\section*{Threshold drift with self-limited charge injection: response to changed conditions}

\subsection*{Question}

An n-channel polysilicon thin-film transistor has a deposited SiO$_2$ gate oxide of thickness $d=50$~nm. It is stressed at $100\,^\circ$C for $t=10000$~s. Source and drain are grounded, and the oxide voltage is $V=20$~V, gate positive. Electrons injected from the channel are trapped in the oxide and shift the threshold voltage by $v(t)=\Delta V_{\mathrm{th}}$, with $v(0)=0$.

Predict the sign and size of the change in $v(t)$ when one condition is altered:
\begin{enumerate}
\item $V$ is raised by $\delta V=1$~V.
\item The temperature is raised to $125\,^\circ$C.
\item The fraction of injected electrons that is captured is halved.
\item The field scale $F_0$ of injection is multiplied by $g=1.2$, at equal initial drift rate.
\item The oxide thickness is doubled, at equal initial oxide field.
\item $V$ is raised by the same $\delta V$, but only for the second half of the stress.
\end{enumerate}

\subsection*{Model}

Premises:
\begin{itemize}
\item Trapped charge $-Q$ per area, $Q\ge 0$, sits in a sheet at distance $x$ from the channel. An assumed $x=5$~nm is used. There is no other change of oxide or interface charge.
\item Trapped electrons are not released, and the capture fraction $\theta$ depends neither on $Q$ nor on temperature.
\item $V$ is constant during stress, except for the step in change 6.
\item The threshold is read at fixed surface potential and fixed oxide field at the channel. The shift $v$ counts from the initial threshold at the same temperature.
\item The injected current density is $A\,e^{-E_a/k_BT}e^{F_c/F_0}$, where $F_c$ is the oxide field at the channel. $A$, $E_a$ and $F_0$ do not depend on temperature.
\end{itemize}

Count fields as positive from gate to channel. With $F_g$ on the gate side of the sheet and permittivity $\varepsilon$,
\begin{equation}
F_g-F_c=\frac{Q}{\varepsilon},\qquad F_g(d-x)+F_c\,x=V .
\end{equation}
Elimination of $F_g$ gives
\begin{equation}
F_c=\frac{V}{d}-\frac{Q(d-x)}{\varepsilon d}.
\end{equation}
To restore the same $F_c$ after trapping, the gate must supply the extra voltage
\begin{equation}
v=\frac{Q(d-x)}{\varepsilon},\qquad\text{so}\qquad F_c=\frac{V-v}{d}.
\label{eq:field}
\end{equation}
The threshold shift is thus also the voltage lost to injection. With $dQ/dt=\theta A\,e^{-E_a/k_BT}e^{F_c/F_0}$,
\begin{equation}
\frac{dv}{dt}=R_0\,e^{-v/V_c},\qquad V_c=F_0d,
\label{eq:rate}
\end{equation}
\begin{equation}
R_0=\frac{d-x}{\varepsilon}\,\theta A\,e^{-E_a/k_BT}\,e^{V/V_c}.
\label{eq:R0}
\end{equation}

\subsection*{Drift law}

Separate the variables in \eqref{eq:rate} and integrate from $v=0$:
\begin{equation}
V_c\left(e^{v/V_c}-1\right)=R_0t .
\end{equation}
Hence
\begin{equation}
v=V_c\ln\!\left(1+\frac{t}{t_0}\right),\qquad t_0=\frac{V_c}{R_0}.
\label{eq:law}
\end{equation}

Reference case: assumed $F_0=0.01$~V/nm and assumed initial rate $R_0=0.005$~V/s. Then $V_c=0.500$~V, $t_0=100$~s and $u\equiv t/t_0=100$. The reference shift is
\begin{equation}
v=2.31\ \text{V}.
\end{equation}
All results below belong to this model system.

\subsection*{Tool for changes that leave $V_c$ alone}

Let $R_0$ become $rR_0$. Then $t_0$ becomes $t_0/r$, and
\begin{equation}
\Delta v=V_c\ln\frac{1+ru}{1+u}.
\label{eq:master}
\end{equation}
For $r>1$ the fraction lies between 1 and $r$, because
\begin{equation}
(1+ru)-(1+u)=u(r-1)>0,\qquad r(1+u)-(1+ru)=r-1>0 .
\end{equation}
For $r<1$ both signs reverse. Therefore
\begin{equation}
0<\Delta v<V_c\ln r\quad(r>1),\qquad V_c\ln r<\Delta v<0\quad(r<1).
\label{eq:bound}
\end{equation}
A factor in the rate becomes at most an additive voltage. The bound is approached as $u\to\infty$.

\subsection*{Change 1: higher oxide voltage}

\textbf{Reasoning.} More voltage means more injection, so $v$ rises. By \eqref{eq:field}, injection responds to $V-v$. Once $v$ has grown by $\delta V$, the extra drive would be gone. The rise must stay below $\delta V$.

\textbf{Calculation.} From \eqref{eq:R0}, $r=e^{\delta V/V_c}=7.39$. The bound $V_c\ln r$ equals $\delta V$, as reasoned. Equation \eqref{eq:master} gives
\begin{equation}
\Delta v=+0.996\ \text{V}.
\end{equation}
The remaining drive $V-v$ at the end of stress is larger by $\delta V-\Delta v=4.30$~mV. For an infinitesimal change of $V$,
\begin{equation}
\frac{\partial v}{\partial V}=\frac{u}{1+u}=\frac{t}{t+t_0}.
\end{equation}
Early in the stress the shift hardly follows the voltage ($t/t_0\to0$ gives slope 0). Late in the stress it follows volt for volt ($t/t_0\to\infty$ gives slope 1).

\subsection*{Change 2: higher temperature}

\textbf{Reasoning.} Activated injection becomes faster, so $v$ rises. The field scale is unchanged, hence so is $V_c$. By \eqref{eq:bound}, the rise stays below $V_c\ln r$, where $r$ is the ratio of the Arrhenius factors.

\textbf{Calculation.} With an assumed $E_a=0.3$~eV and absolute temperatures $T$ and $T'$,
\begin{equation}
r=\exp\!\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T'}\right)\right]=1.80.
\end{equation}
The bound is $V_c\ln r=0.293$~V, and \eqref{eq:master} gives
\begin{equation}
\Delta v=+0.291\ \text{V}.
\end{equation}
The initial rate rises by $79.6$~\%, the final shift by $12.6$~\%.

\subsection*{Change 3: half the capture fraction}

\textbf{Reasoning.} Fewer electrons are trapped per injected electron, so $v$ falls. It does not halve: less trapped charge leaves a higher field at the channel, and the higher injection makes up part of the loss. Since $R_0$ and $t$ enter \eqref{eq:law} as a product at fixed $V_c$, halving $\theta$ has the effect of halving the stress time.

\textbf{Calculation.} With $r=1/2$ the fall is less than $V_c\ln2=0.347$~V:
\begin{equation}
\Delta v=-0.342\ \text{V}.
\end{equation}
The fraction of the reference shift that remains is
\begin{equation}
\frac{v'}{v}=\frac{\ln(1+u/2)}{\ln(1+u)} .
\end{equation}
It tends to $1/2$ for $u\to0$ and to 1 for $u\to\infty$. After $10$~s it is $51.2$~\%; after $10000$~s it is $85.2$~\%.

\subsection*{Change 4: larger field scale at equal initial rate}

\textbf{Reasoning.} $V_c$ grows in proportion to $F_0$. In \eqref{eq:law} the prefactor then grows, but so does $t_0$, and the two act in opposite directions. The rate equation settles the sign. Both oxides start at the same $R_0$, and a given $v$ slows the one with larger $V_c$ less. So $v$ rises. Equal $R_0$ is obtained here by readjusting $\theta A$, since $F_0$ also enters \eqref{eq:R0}.

\textbf{Calculation.} At fixed $R_0$ and $t$,
\begin{equation}
\frac{\partial v}{\partial V_c}=\ln(1+u)-\frac{u}{1+u}.
\end{equation}
This vanishes at $u=0$ and has the derivative $u/(1+u)^2>0$, so it is positive for $u>0$. The new shift is
\begin{equation}
v'=gV_c\ln\!\left(1+\frac{u}{g}\right)=2.66\ \text{V},\qquad \Delta v=+0.353\ \text{V}.
\end{equation}
Because $u/g<u$, the ratio $v'/v$ stays below $g$; here it is $1.15$.

\subsection*{Change 5: doubled thickness at equal initial field}

\textbf{Reasoning.} The oxide voltage is now $40$~V, so injection starts at the same current. Two effects raise $v$. Each trapped electron lies farther from the gate and shifts the threshold more. A given shift lowers the channel field by $v/(2d)$ instead of $v/d$, so the brake is weaker. The second effect alone doubles $V_c$. Expect at least a doubling.

\textbf{Calculation.} $V_c'=2V_c$, and the equal initial current gives
\begin{equation}
\frac{R_0'}{R_0}=\frac{2d-x}{d-x},\qquad
\frac{t_0'}{t_0}=\frac{2(d-x)}{2d-x}=0.947.
\end{equation}
For $x>0$ this ratio is below 1, so $v$ more than doubles:
\begin{equation}
v'=2V_c\ln\!\left(1+\frac{t}{t_0'}\right)=4.669\ \text{V},\qquad
\Delta v=+2.361\ \text{V}.
\end{equation}
The factor is $v'/v=2.023$. At $x=0$ it would be 2.

\subsection*{Change 6: higher voltage in the second half}

\textbf{Reasoning.} The shift ends between the reference and the result of change 1. A linear law would give half the effect. Here the late part counts for more: at the step $v$ is continuous while the rate jumps by $r=e^{\delta V/V_c}$, and the device partly catches up with the one stressed high from the start.

\textbf{Calculation.} For constant $V_c$ and time-dependent $R_0$, \eqref{eq:rate} reads
\begin{equation}
\frac{d}{dt}\,e^{v/V_c}=\frac{R_0(t)}{V_c}.
\end{equation}
Integration over the two halves gives
\begin{equation}
v'=V_c\ln\!\left[1+\frac{u}{2}(1+r)\right]=3.02\ \text{V},\qquad
\Delta v=+0.713\ \text{V}.
\end{equation}
This is $71.6$~\% of the effect of change 1. The deficit against change 1 is less than $V_c\ln2$, because
\begin{equation}
2\left[1+\frac{u}{2}(1+r)\right]-(1+ru)=1+u>0 .
\end{equation}

\subsection*{Summary}

\begin{center}
\begin{tabular}{llll}
Change & Sign & Bound on $|\Delta v|$ (V) & $\Delta v$ (V)\\
\hline
1. $V$ raised & $+$ & below $1$ & $0.996$\\
2. $T$ raised & $+$ & below $0.293$ & $0.291$\\
3. $\theta$ halved & $-$ & below $0.347$ & $-0.342$\\
4. $F_0$ raised, equal $R_0$ & $+$ & below $0.462$ & $0.353$\\
5. $d$ doubled, equal field & $+$ & above $2.308$ & $2.361$\\
6. $V$ raised at half time & $+$ & above $0.649$ & $0.713$\\
\end{tabular}
\end{center}

The slope on a logarithmic time axis separates two groups:
\begin{equation}
\frac{dv}{d\ln t}=V_c\,\frac{t}{t+t_0}\;\longrightarrow\;V_c\qquad(t/t_0\to\infty).
\end{equation}
Changes 1 to 3 alter $t_0$ at fixed $V_c$: the late curve moves up or down at unchanged slope. Changes 4 and 5 alter $V_c$: the late slope is multiplied by $g$ and by 2.

Late in the stress, the curves for changes 1 and 3 run parallel to the reference, while those for changes 4 and 5 climb more steeply. The figure shows $v$ against stress time on a logarithmic axis for the reference case ($V_c=0.500$ V, $R_0=0.005$ V/s, $d=50$ nm, $x=5$ nm) and for these four changes, with $\delta V=1$ V and $g=1.2$.

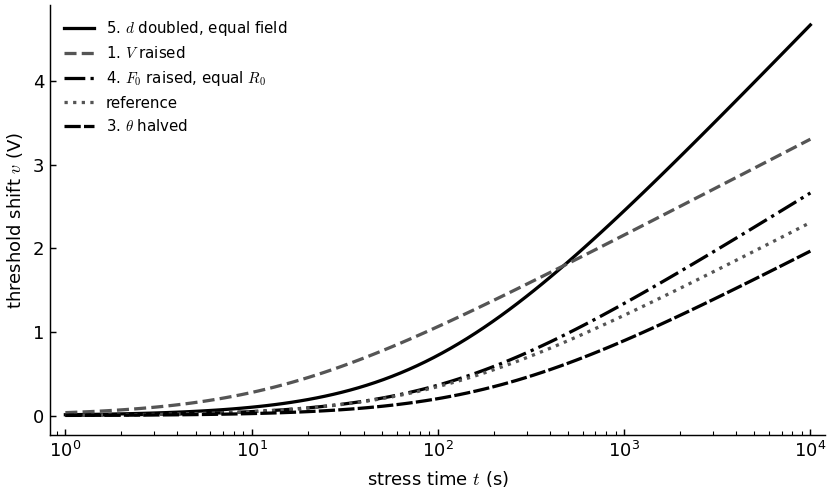

